# How does the normal-freezing profile of carbon change when a Czochralski melt keeps absorbing CO?

## Question

For a closed melt I can derive the normal-freezing (Scheil) law $C_s=kC_0(1-g)^{k-1}$, where $g$ is the solidified fraction, $k$ the segregation coefficient and $C_0$ the initial concentration in the melt. Now suppose that the gas above a silicon melt contains carbon monoxide, so that a melt of initial volume $V_0$ gains $F$ carbon atoms per unit solidified fraction throughout the pull.

Can I just replace $C_0$ by $C_0+Fg/V_0$ in the Scheil law? If not, what is the carbon profile along the crystal, and how does it follow from a mass balance? I am interested in a slow pull, in which the carbon taken from the gas outweighs the carbon that came with the charge.

## Answer

Your replacement counts the added atoms correctly, but it treats them as if they had been in the melt from the start. For $0<k<1$ it therefore puts too little carbon into the slice that is freezing. Under the premises below, the profile is

$$C_s(g)=kC_0(1-g)^{k-1}+\frac{kF}{V_0}\,\frac{(1-g)^{k-1}-1}{1-k}.$$

I will derive it, find the error of the replacement, and then work out the slow pull.

### 1. Conventions and premises

Concentrations are numbers of carbon atoms per unit volume. The solidified fraction $g$ is the mass of the crystal divided by the initial mass of the melt, with $0\le g<1$. The concentration in the melt at the moment when the fraction $g$ has solidified is $C_l(g)$, and the concentration in the slice that freezes at that moment is $C_s(g)$. The initial value $C_0=C_l(0)>0$ belongs to the melt and includes any carbon absorbed before growth begins.

1. **Equal densities.** Solid and melt have the same mass density. The carbon is dilute and does not change either volume, and silicon leaves the melt by freezing and by no other route.
2. **Complete mixing.** At each moment $C_l$ is uniform throughout the melt, up to the growth interface.
3. **Constant partition.** The solid forms with $C_s=kC_l$. The coefficient $k$ is independent of concentration, time and growth rate, and $0<k<1$.
4. **Frozen-in solid.** Carbon does not diffuse in the crystal, and the crystal does not melt back. The function $C_s(g)$ is then also the axial profile of the finished crystal.
5. **Prescribed uptake.** Each absorbed CO molecule leaves one carbon atom in the melt. The net gain is $F\,dg$ atoms while the fraction $dg$ solidifies, with $F>0$ constant and independent of $C_l$. There is no other source or sink of carbon apart from the crystal.
6. **No second phase.** The carbon in the melt stays dissolved. This requires $C_l$ to remain below the saturation concentration $C_{\rm sat}$, where $C_{\rm sat}>C_0$.

### 2. How the pull rate enters $F$

The gas supplies carbon per unit *time*, whereas $F$ counts it per unit *solidified fraction*. To connect the two, let a constant net flux $J$ of carbon atoms cross a free melt surface of constant area $A_m$. The melt then gains

$$Q=JA_m$$

atoms per unit time. Let the crystal be a cylinder of cross-section $A_c$ from $g=0$ onward, and let its length grow at the constant rate $v$. By "pull rate" I mean this rate of increase of the crystal length.

After a time $t$ the crystal has the volume $A_cvt$. By premise 1 this volume equals $gV_0$, so

$$g=\frac{t}{t_0},\qquad t_0=\frac{V_0}{A_cv}.$$

Here $t_0$ is the time it would take to freeze the whole charge. The slice with label $g$ lies at the distance $z=gL_0$ from the seed end, where $L_0=V_0/A_c$.

During $dt=t_0\,dg$ the melt gains $Qt_0\,dg$ atoms, and hence $F=Qt_0$. It is convenient to divide by $V_0$ and define the uptake concentration

$$C_F\equiv\frac{F}{V_0}=\frac{Q}{A_cv}=\frac{J}{v}\,\frac{A_m}{A_c}.\tag{1}$$

This is the number of atoms absorbed per unit volume of crystal grown. At fixed $J$, $A_m$ and $A_c$ it is inversely proportional to the pull rate. It does not depend on $V_0$, because a larger charge absorbs for a proportionally longer time.

### 3. The carbon balance

By premise 1 the remaining melt has the volume $V_0(1-g)$. By premise 2 it contains

$$N(g)=V_0(1-g)\,C_l(g)$$

carbon atoms. Now let $g$ increase by $dg$. A volume $V_0\,dg$ freezes, and by premise 3 it carries $kC_lV_0\,dg$ atoms out of the melt. By premise 4 none of them return. In the same interval the gas adds $F\,dg$ atoms by premise 5, and by premise 6 none are lost to a precipitate. Therefore

$$\frac{dN}{dg}=F-kV_0C_l.\tag{2}$$

The product rule applied to the expression for $N$ gives

$$\frac{dN}{dg}=V_0(1-g)\frac{dC_l}{dg}-V_0C_l.$$

Equate the two expressions, divide by $V_0$, and move the term $-C_l$ to the right:

$$(1-g)\frac{dC_l}{dg}=(1-k)\,C_l+C_F,\qquad C_l(0)=C_0.\tag{3}$$

The first term on the right is the carbon that the freezing layer leaves behind, since that layer held $C_l$ as liquid and keeps $kC_l$ as solid. The second term is the carbon from the gas. Both are shared among the remaining melt, which accounts for the factor $1-g$ on the left.

### 4. Solving the balance

Equation (3) is linear and of first order. Dividing by $1-g$, which is positive, puts it in the standard form

$$\frac{dC_l}{dg}-\frac{1-k}{1-g}\,C_l=\frac{C_F}{1-g}.$$

Its integrating factor is

$$\exp\left[-\int_0^g\frac{1-k}{1-s}\,ds\right]=\exp\big[(1-k)\ln(1-g)\big]=(1-g)^{1-k}.$$

After multiplication by this factor the equation reads

$$(1-g)^{1-k}\frac{dC_l}{dg}-(1-k)(1-g)^{-k}C_l=C_F(1-g)^{-k}.$$

The left side is the derivative of a product, so

$$\frac{d}{dg}\Big[(1-g)^{1-k}C_l\Big]=C_F(1-g)^{-k}.$$

Integrate from $0$ to $g$. At the lower limit the bracket equals $C_0$, and the constant $C_F$ comes out of the integral:

$$(1-g)^{1-k}C_l(g)-C_0=C_F\,G(g),$$

where

$$G(g)\equiv\int_0^g(1-s)^{-k}\,ds=\frac{1-(1-g)^{1-k}}{1-k}.\tag{4}$$

Solving for the melt concentration gives

$$C_l(g)=(1-g)^{k-1}\big[C_0+C_F\,G(g)\big].\tag{5}$$

Each step can be reversed for $0\le g<1$, so (5) solves (3) and is its unique solution. To reach the form quoted at the top, multiply out the second term:

$$(1-g)^{k-1}G(g)=\frac{(1-g)^{k-1}-1}{1-k}.$$

With $C_s=kC_l$ and $C_F=F/V_0$, the carbon profile of the crystal is

$$\boxed{C_s(g)=kC_0(1-g)^{k-1}+\frac{kF}{V_0}\,\frac{(1-g)^{k-1}-1}{1-k}}\tag{6}$$

I will call the first term the *charge term* and the second the *uptake term*. The charge term is the Scheil law. The uptake term is proportional to $F$, does not contain $C_0$, and vanishes at $g=0$. The seed end thus has $C_s(0)=kC_0$ whatever the uptake during growth.

### 5. Conservation and limiting cases

**Conservation of carbon.** Introduce the abbreviation $B=C_F/(1-k)$. Then (5) becomes

$$C_l(g)=(C_0+B)(1-g)^{k-1}-B.\tag{7}$$

The carbon in the crystal, per unit initial melt volume, is

$$\int_0^g kC_l(s)\,ds=(C_0+B)\big[1-(1-g)^k\big]-kBg.$$

The carbon in the melt, on the same basis, is

$$(1-g)\,C_l(g)=(C_0+B)(1-g)^k-B(1-g).$$

In the sum the terms in $(1-g)^k$ cancel, leaving

$$C_0+B-kBg-B(1-g)=C_0+(1-k)Bg=C_0+C_Fg.$$

Multiplied by $V_0$, this is $V_0C_0+Fg$: the initial carbon plus the carbon absorbed so far.

**No uptake.** For $F\to0$ the uptake term vanishes, and (6) reduces to the Scheil law.

**Complete rejection.** For $k\to0$, equation (4) gives $G=g$, and (5) becomes $C_l=(C_0+C_Fg)/(1-g)$. This is all the carbon supplied, divided by the volume of the remaining melt, as it must be when the crystal takes none.

**No segregation.** For $k\to1$, expand the power as

$$(1-g)^{k-1}=1-(1-k)\ln(1-g)+O\big((1-k)^2\big).$$

The factor $1-k$ cancels against the denominator in (6), and

$$C_s\to C_0-C_F\ln(1-g).$$

The profile rises even without segregation, because the gas keeps adding carbon to a shrinking melt.

### 6. Why the replacement falls short

Equation (5) shows that the correct replacement in the Scheil law is $C_0\to C_0+C_FG(g)$. Your proposal has $g$ in place of $G(g)$. The difference can be understood by following one batch of atoms.

Because the balance is linear, each batch can be followed separately. A batch of $n$ atoms in the melt obeys (2) without the source term, that is, $dn/dg=-kn/(1-g)$. If it enters at the solidified fraction $s$, integration from $s$ to $g$ shows that the part still in the melt is

$$\frac{n(g)}{n(s)}=\left(\frac{1-g}{1-s}\right)^k.$$

The initial carbon is a batch with $s=0$, and the gas adds a batch $F\,ds$ in each interval $ds$. Adding them up gives

$$N(g)=V_0C_0(1-g)^k+F\int_0^g\left(\frac{1-g}{1-s}\right)^k ds.$$

Division by $V_0(1-g)$ reproduces (5). Your replacement gives every batch the surviving fraction $(1-g)^k$ that belongs to $s=0$. It thereby lets each batch lose atoms to the part of the crystal that had grown before the batch arrived.

The error can be bounded. For $0<s<g$ the integrand of (4) lies between $1$ and $(1-g)^{-k}$, so for $g>0$

$$g<G(g)<g\,(1-g)^{-k}.\tag{8}$$

Let $C_s^{\rm repl}=k(C_0+C_Fg)(1-g)^{k-1}$ be the proposed profile. Its relative shortfall is

$$\delta=\frac{C_s-C_s^{\rm repl}}{C_s}=\frac{C_F\,(G-g)}{C_0+C_FG}.\tag{9}$$

The left inequality in (8) makes $\delta$ positive. Dropping $C_0$ from the denominator gives $\delta<1-g/G$, and the right inequality then gives

$$0<\delta<1-(1-g)^k.$$

At fixed $g$ the shortfall therefore disappears as $k\to0$.

### 7. The slow pull

The weight of the uptake relative to the charge is measured by the pure number

$$\Lambda=\frac{F}{V_0C_0}=\frac{C_F}{C_0}=\frac{Q}{A_cC_0\,v}.$$

A slow pull in your sense is one with $\Lambda\gg1$, that is, $v\ll Q/(A_cC_0)$.

**Where the uptake takes over.** By (5), the ratio of the uptake term to the charge term is $\Lambda G(g)$. The function $G$ rises monotonically from $0$ toward $1/(1-k)$. If $\Lambda>1-k$, the two terms are therefore equal at a single fraction $g_*$, fixed by $G(g_*)=1/\Lambda$. Solving (4) for it gives

$$g_*=1-\left(1-\frac{1-k}{\Lambda}\right)^{1/(1-k)}=\frac1\Lambda-\frac{k}{2\Lambda^2}+O(\Lambda^{-3}).\tag{10}$$

For large $\Lambda$ the charge term is the larger one over a short stretch at the seed end, of relative length about $1/\Lambda$.

**The profile beyond that stretch.** The share of the charge term in $C_s$ is $1/(1+\Lambda G)$, which by (8) is less than $1/(1+\Lambda g)$. Where $\Lambda g\gg1$ we may keep the uptake term alone and write

$$C_s(g)\approx\frac{kQ}{(1-k)A_cv}\Big[(1-g)^{k-1}-1\Big],$$

with a relative error below $1/(1+\Lambda g)$. In this part of the crystal the carbon content is, to that accuracy, inversely proportional to the pull rate. Removing all carbon from the charge would lower it by a fraction smaller than the same bound.

**The slope on a logarithmic plot.** For a closed melt, $\ln C_s$ plotted against $\ln(1-g)$ is a straight line of slope $k-1$. Define an apparent segregation coefficient $k_{\rm app}$ as one plus the local slope of this plot. Using $d\ln(1-g)=-dg/(1-g)$ and then (3), we find

$$k_{\rm app}=1-\frac{1-g}{C_l}\frac{dC_l}{dg}=k-\frac{C_F}{C_l(g)}.\tag{11}$$

By (7), $C_l$ increases with $g$, so $k_{\rm app}$ rises from $k-\Lambda$ at the seed end and stays below $k$. Reading the slope as if the melt were closed thus underestimates $k$. For $\Lambda>k$ it gives a negative value at the seed end, which no closed melt with positive $k$ can produce.

### 8. Range of validity and usable length

The melt reaches a chosen concentration $C_*>C_0$ when, by (7),

$$(1-g)^{k-1}=\frac{C_*+B}{C_0+B}.$$

Raising both sides to the power $1/(k-1)$ gives the solidified fraction at which this happens:

$$g(C_*)=1-\left(\frac{C_0+B}{C_*+B}\right)^{1/(1-k)}.\tag{12}$$

Since (7) grows without bound as $g\to1$, the melt reaches any finite saturation concentration before it is used up. Premise 6 therefore restricts the profile (6) to $0\le g<g_{\rm sat}$, where $g_{\rm sat}=g(C_{\rm sat})$.

Now suppose that the crystal must satisfy $C_s\le C_{\max}$, with $kC_0<C_{\max}<kC_{\rm sat}$. The profile is increasing, so the usable part extends from the seed end to $g_{\max}=g(C_{\max}/k)$. Expanding (12) to first order in $1/C_F$ and inserting (1) gives

$$g_{\max}=\left(\frac{C_{\max}}{k}-C_0\right)\frac{A_cv}{Q}+O(v^2).$$

In the limit of a very slow pull, the usable fraction is proportional to the pull rate.

Conversely, we can ask how fast one must pull to keep the crystal within the limit up to a target fraction $g_t$. Write $P_t=(1-g_t)^{k-1}$. By (6) the condition is

$$kC_0P_t+kC_F\,\frac{P_t-1}{1-k}\le C_{\max}.$$

If $kC_0P_t\ge C_{\max}$, the charge term already uses up the allowance and no pull rate suffices. Otherwise, inserting (1) and solving for $v$ gives

$$v\ge v_{\min}=\frac{Q}{A_c}\,\frac{k\,(P_t-1)}{(1-k)\,(C_{\max}-kC_0P_t)}.\tag{13}$$

### 9. Numerical illustration

Take a model melt with the following assumed parameters. The results belong to this model and are not data for silicon or for a particular furnace.

- Segregation coefficient: $k$ = 0.07
- Initial concentration in the melt: $C_0$ = 10¹⁶ cm⁻³
- Net carbon flux through the free surface: $J$ = 10¹³ cm⁻² s⁻¹
- Saturation concentration of the melt: $C_{\rm sat}$ = 4 × 10¹⁸ cm⁻³

A crystal of diameter $D_c$ = 200 mm is grown at $v$ = 0.005 mm/s from a charge of volume $V_0$ = 0.04 m³. The crucible is a cylinder of inner diameter $D_m$ = 600 mm, and the pull ends at $g$ = 0.9. The free surface is taken as the flat ring between crystal and crucible, so that $A_c=\pi D_c^2/4$ and $A_m=\pi(D_m^2-D_c^2)/4$.

These inputs give $A_c$ = 314 cm², $A_m$ = 2510 cm², $L_0$ = 127 cm and $t_0$ = 2.55 × 10⁵ s. The melt absorbs $Q$ = 2.51 × 10¹⁶ atoms per second, which amounts to $F$ = 6.40 × 10²¹ atoms per unit solidified fraction. By (1), $C_F$ = 1.60 × 10¹⁷ cm⁻³, and so $\Lambda$ = 16. Equation (12) puts saturation at $g_{\rm sat}$ = 0.966, beyond the end of the pull, so premise 6 holds throughout.

Equation (6) gives the following profile.

| $g$ | Charge term (cm⁻³) | Uptake term (cm⁻³) | $C_s$ (cm⁻³) | Share of uptake (%) |
|---|---|---|---|---|
| 0 | 7.00 × 10¹⁴ | 0 | 7.00 × 10¹⁴ | 0 |
| 0.1 | 7.72 × 10¹⁴ | 1.24 × 10¹⁵ | 2.01 × 10¹⁵ | 61.6 |
| 0.3 | 9.75 × 10¹⁴ | 4.74 × 10¹⁵ | 5.71 × 10¹⁵ | 82.9 |
| 0.5 | 1.33 × 10¹⁵ | 1.09 × 10¹⁶ | 1.22 × 10¹⁶ | 89.1 |
| 0.7 | 2.14 × 10¹⁵ | 2.49 × 10¹⁶ | 2.70 × 10¹⁶ | 92.1 |
| 0.9 | 5.96 × 10¹⁵ | 9.05 × 10¹⁶ | 9.64 × 10¹⁶ | 93.8 |

By (10), the uptake term overtakes the charge term at $g_*$ = 0.0624, which is 7.94 cm from the seed end. The last slice contains 16.2 times as much carbon as it would if the melt were closed. By (9), your replacement falls short there by 4.8 %, within the bound of 15 %. The apparent segregation coefficient (11) rises from −15.9 at the seed end to −0.046 in the last slice, so it is negative along the whole crystal.

Finally, set the limit $C_{\max}$ = 2 × 10¹⁶ cm⁻³. With a closed melt the whole crystal would meet it. With the uptake, (12) ends the usable part at $g_{\max}$ = 0.629, which leaves 80.1 cm of the 115 cm grown. To extend the usable part to $g_t$ = 0.8 at the same carbon flux, (13) requires a pull rate of at least 0.0124 mm/s, or 2.47 times the rate chosen here.

With uptake, the carbon content starts from the same value $kC_0$ as for a closed melt but climbs far above it, and the more so the slower the pull. The curves show the profile (6) on a logarithmic scale for $v$ = 0.005 mm/s and $v_{\min}$ = 0.0124 mm/s at the same flux $J$, together with the Scheil law, all for $k$ = 0.07 and $C_0$ = 10¹⁶ cm⁻³. The slower pull reaches $C_{\max}$ at $g_{\max}$ = 0.629 and the faster one at $g_t$ = 0.8, while the crystal from the closed melt stays below the limit to the end of the pull.

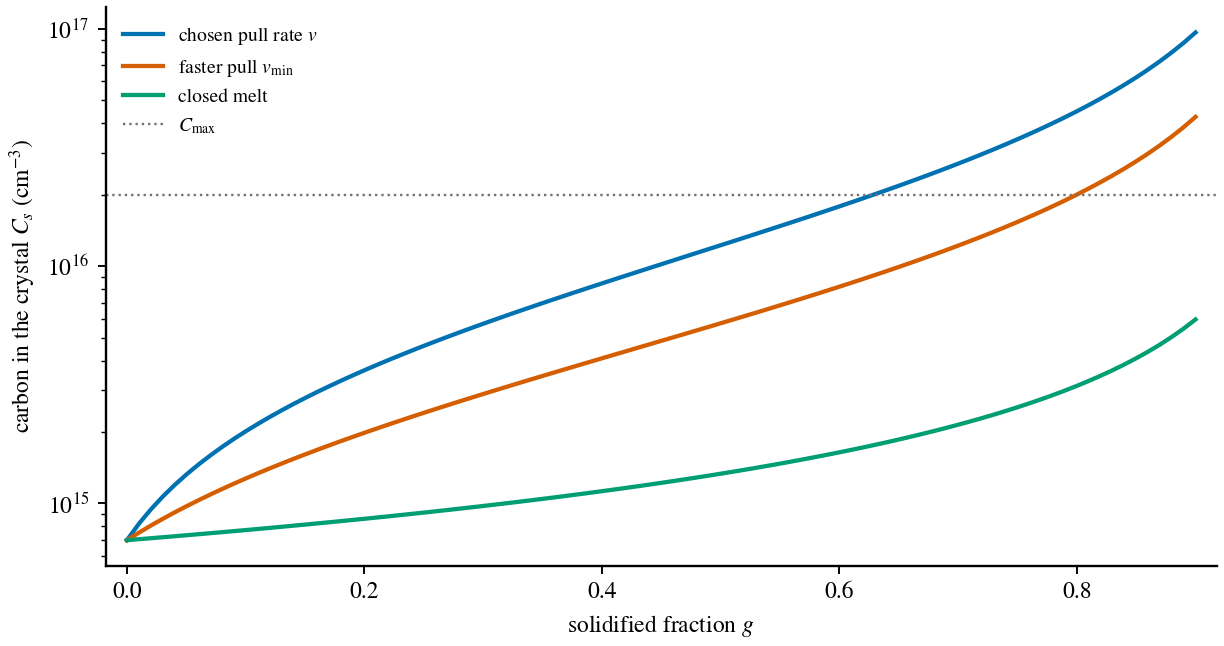

